# Where does the arctangent in the switching law of a ferroelectric synapse come from?

I am modelling a ferroelectric tunnel junction with a supertetragonal BiFeO₃ barrier as an analogue synapse. Each write pulse lasts 100 ns, and its amplitude is meant to set the conductance. The nucleation-limited switching model gives the switched fraction as an arctangent of the logarithm of time. But a single region follows a stretched exponential, $1-\exp[-(t/\tau)^n]$. How does one lead to the other, where does the field enter, and how do I get from the switched fraction to the conductance?

---

## Answer

The arctangent is the cumulative distribution of a Lorentzian. When the switching times are spread widely on a logarithmic scale, a pulse of length $t$ sorts the regions into those with $\tau<t$, which have switched, and those with $\tau>t$, which have not. The field moves the centre of the distribution, and the conductance follows from adding parallel currents.

### Premises and conventions

1. The barrier is a model film with two polarisation states, perpendicular to the electrodes. "On" has the higher conductance and "off" the lower. Before each pulse the whole area is on, and the pulse drives it towards off.
2. The film consists of many regions that switch independently. In a region with local switching time $\tau$, the expected switched fraction after a rectangular pulse of length $t$ is
$$p(t,\tau)=1-\exp[-(t/\tau)^n],\qquad n>0 .$$
3. Let $z=\log_{10}\tau$, with all times in the same unit. The area-weighted distribution of $z$ is a Lorentzian,
$$f(z)=\frac{1}{\pi}\,\frac{\Gamma}{(z-z_m)^2+\Gamma^2},\qquad z_m=\log_{10}t_m .$$
Here $\Gamma$ is the half-width at half-maximum, in decades, and $t_m$ is the median switching time.
4. The distribution is broad: $n\Gamma\gg1$.
5. The median obeys Merz's law, $t_m=t_0\exp(E_a/E)$, with $E>0$ the field magnitude in the switching direction. A change of field multiplies every $\tau$ by the same factor, so it shifts $f$ without changing $\Gamma$.
6. The pulse voltage $V$ drops uniformly across the barrier thickness $d$, so $E=V/d$.
7. Read currents flow straight through the film at a small voltage that switches nothing. Domain walls carry no extra current.

### Step 1: average over the regions

Put $x=\log_{10}t$. Since $t/\tau=10^{x-z}$, the expected switched fraction of the whole area is
$$S=\int_{-\infty}^{\infty} f(z)\left\{1-\exp\left[-10^{\,n(x-z)}\right]\right\}dz .$$
With $u=x-z$, this becomes
$$S=\int_{-\infty}^{\infty} f(x-u)\,h(u)\,du,\qquad h(u)=1-\exp\left(-10^{\,nu}\right).$$
The function $h$ rises from 0 at $u\to-\infty$ to 1 at $u\to+\infty$. It depends on $u$ through the product $nu$, so the width of its rise scales as $1/n$ decades.

### Step 2: replace the rise by a step

Let $\theta(u)$ be the unit step, and let $S_0$ be the integral with $\theta$ in place of $h$. The error of this replacement can be bounded. The Lorentzian nowhere exceeds its peak value $1/(\pi\Gamma)$, hence
$$|S-S_0|\le\frac{1}{\pi\Gamma}\int_{-\infty}^{\infty}|h(u)-\theta(u)|\,du .$$
For $u<0$ the integrand is $1-\exp(-10^{nu})$; for $u>0$ it is $\exp(-10^{nu})$. Substitute $y=10^{nu}$, for which $du=dy/(n\,y\ln 10)$:
$$\int_{-\infty}^{\infty}|h-\theta|\,du=\frac{K}{n\ln10},\qquad K=\int_0^1\frac{1-e^{-y}}{y}\,dy+\int_1^\infty\frac{e^{-y}}{y}\,dy .$$
Write $E_1(1)$ for the second integral. The first equals $\gamma+E_1(1)$, where $\gamma$ is Euler's constant, so $K=\gamma+2E_1(1)$, which is 1.02. Therefore
$$|S-S_0|\le\frac{K}{\pi\,n\Gamma\ln 10}.$$
The bound holds for every pulse length and tends to zero as $n\Gamma\to\infty$. This is the precise sense in which a broad distribution removes the stretched exponential: $n$ drops out of the limiting law.

### Step 3: integrate the Lorentzian

The step keeps the regions with $u>0$, that is, $z<x$:
$$S_0=\int_{-\infty}^{x}f(z)\,dz .$$
By symmetry, the part below $z_m$ contributes $1/2$. The rest is
$$\int_{z_m}^{x}\frac{1}{\pi}\frac{\Gamma}{(z-z_m)^2+\Gamma^2}\,dz=\frac1\pi\arctan\frac{x-z_m}{\Gamma},$$
which is negative when $x<z_m$. In the broad limit, then,
$$\boxed{S(t,E)=\frac12+\frac1\pi\arctan\left[\frac{\log_{10}t-\log_{10}t_m(E)}{\Gamma}\right]}$$

### Step 4: insert the field

The logarithm of Merz's law is $\log_{10}t_m=\log_{10}t_0+E_a/(E\ln10)$. With $E=V/d$,
$$S=\frac12+\frac1\pi\arctan\left\{\frac1\Gamma\left[\log_{10}\frac{t}{t_0}-\frac{E_a d}{V\ln10}\right]\right\}.$$
At fixed $t$, the bracket grows with $V$, so a larger amplitude switches a larger fraction. Two consequences follow for $t>t_0$.

**Half switching.** $S=1/2$ requires the bracket to vanish:
$$V_{1/2}=\frac{E_a d}{\ln(t/t_0)} .$$

**Saturation.** As $V\to\infty$, the field term vanishes and $t_m\to t_0$. The switched fraction approaches
$$S_{\max}=\frac12+\frac1\pi\arctan\frac{\log_{10}(t/t_0)}{\Gamma}<1 .$$
Within this model, a single pulse of finite length leaves part of the area on, whatever its amplitude.

### Step 5: from switched fraction to conductance

Let the junction area be $A$, and let $g_{\rm on}$ and $g_{\rm off}$ be the conductances per area of the two states. All regions see the same read voltage, so their currents add, and so do their conductances:
$$G=SA\,g_{\rm off}+(1-S)A\,g_{\rm on}.$$
The fully on junction has $G_{\rm on}=Ag_{\rm on}$, and the fully off junction has $G_{\rm off}=Ag_{\rm off}$. Thus
$$\boxed{G=S\,G_{\rm off}+(1-S)\,G_{\rm on}}$$
Because $G$ is linear in the switched fraction, the expected fraction gives the expected conductance. Since $G_{\rm on}>G_{\rm off}$, $G$ falls as $S$ rises: these pulses depress the synapse.

### Numerical illustration

Take your pulse length, $t=$ 100 ns. All the other parameters are assumed values for a model junction, not data for BiFeO₃:

- barrier thickness $d=$ 5 nm
- Merz prefactor $t_0=$ 1 ps and activation field $E_a=$ 4 V/nm
- half-width $\Gamma=$ 2 decades and exponent $n=$ 2
- $G_{\rm on}=$ 10 µA/V and $G_{\rm off}=$ 1 µA/V

For an assumed amplitude of 2 V, the field is 0.400 V/nm. Merz's law gives $t_m=$ 22.0 ns, so the pulse lies $\log_{10}(t/t_m)=$ 0.657 decades above the median. The arctangent law then gives $S=$ 0.601, and the parallel sum gives $G=$ 4.59 µA/V.

Two further assumed amplitudes, each applied after a reset to the on state, complete the table:

| $V$ (V) | $t_m$ (ns) | $S$ | $G$ (µA/V) |
|---|---|---|---|
| 1 | 4.85 × 10⁵ | 0.158 | 8.58 |
| 2 | 22.0 | 0.601 | 4.59 |
| 3 | 0.786 | 0.758 | 3.18 |

The half-switching voltage is 1.74 V, between the first two amplitudes. The saturation value is $S_{\max}=$ 0.879, so in the arctangent approximation the expected conductance after a single pulse of this length stays above 2.09 µA/V.

The step approximation can be checked on the middle row. Substituting $z=z_m+\Gamma\tan\varphi$ turns $f(z)\,dz$ into $d\varphi/\pi$, and the average from Step 1 becomes
$$S=\frac1\pi\int_{-\pi/2}^{\pi/2}\left\{1-\exp\left[-10^{\,n(x-z_m-\Gamma\tan\varphi)}\right]\right\}d\varphi .$$
Numerical integration gives 0.617, against 0.601 from the arctangent. The difference is 0.016, within the Step 2 bound of 0.035.

The switched fraction of the whole area rises far more gradually with pulse length than that of a single region with $\tau=t_m$. The figure compares this single region with the full average and the arctangent law at a fixed amplitude of 2 V, where $t_m=$ 22.0 ns, with $\Gamma=$ 2 decades and $n=$ 2. The arctangent stays close to the full average over the whole range shown.

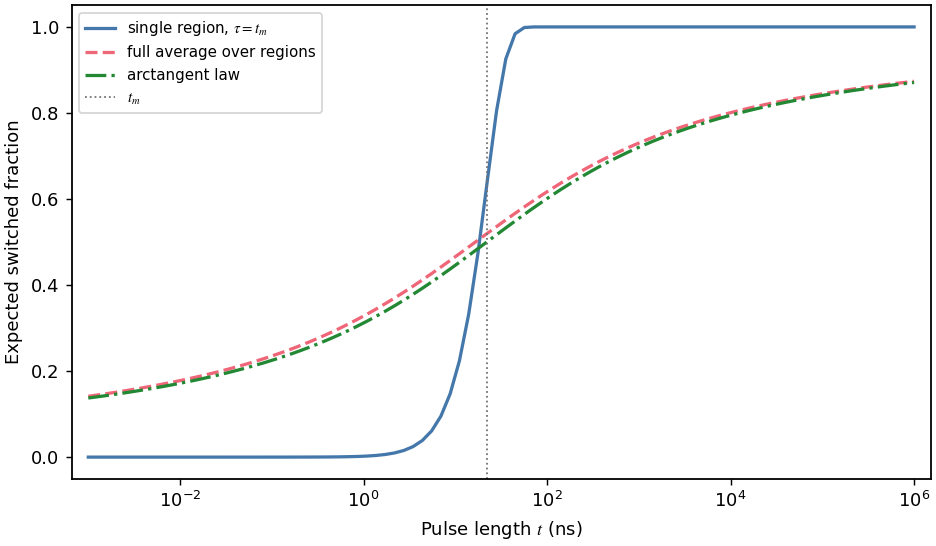

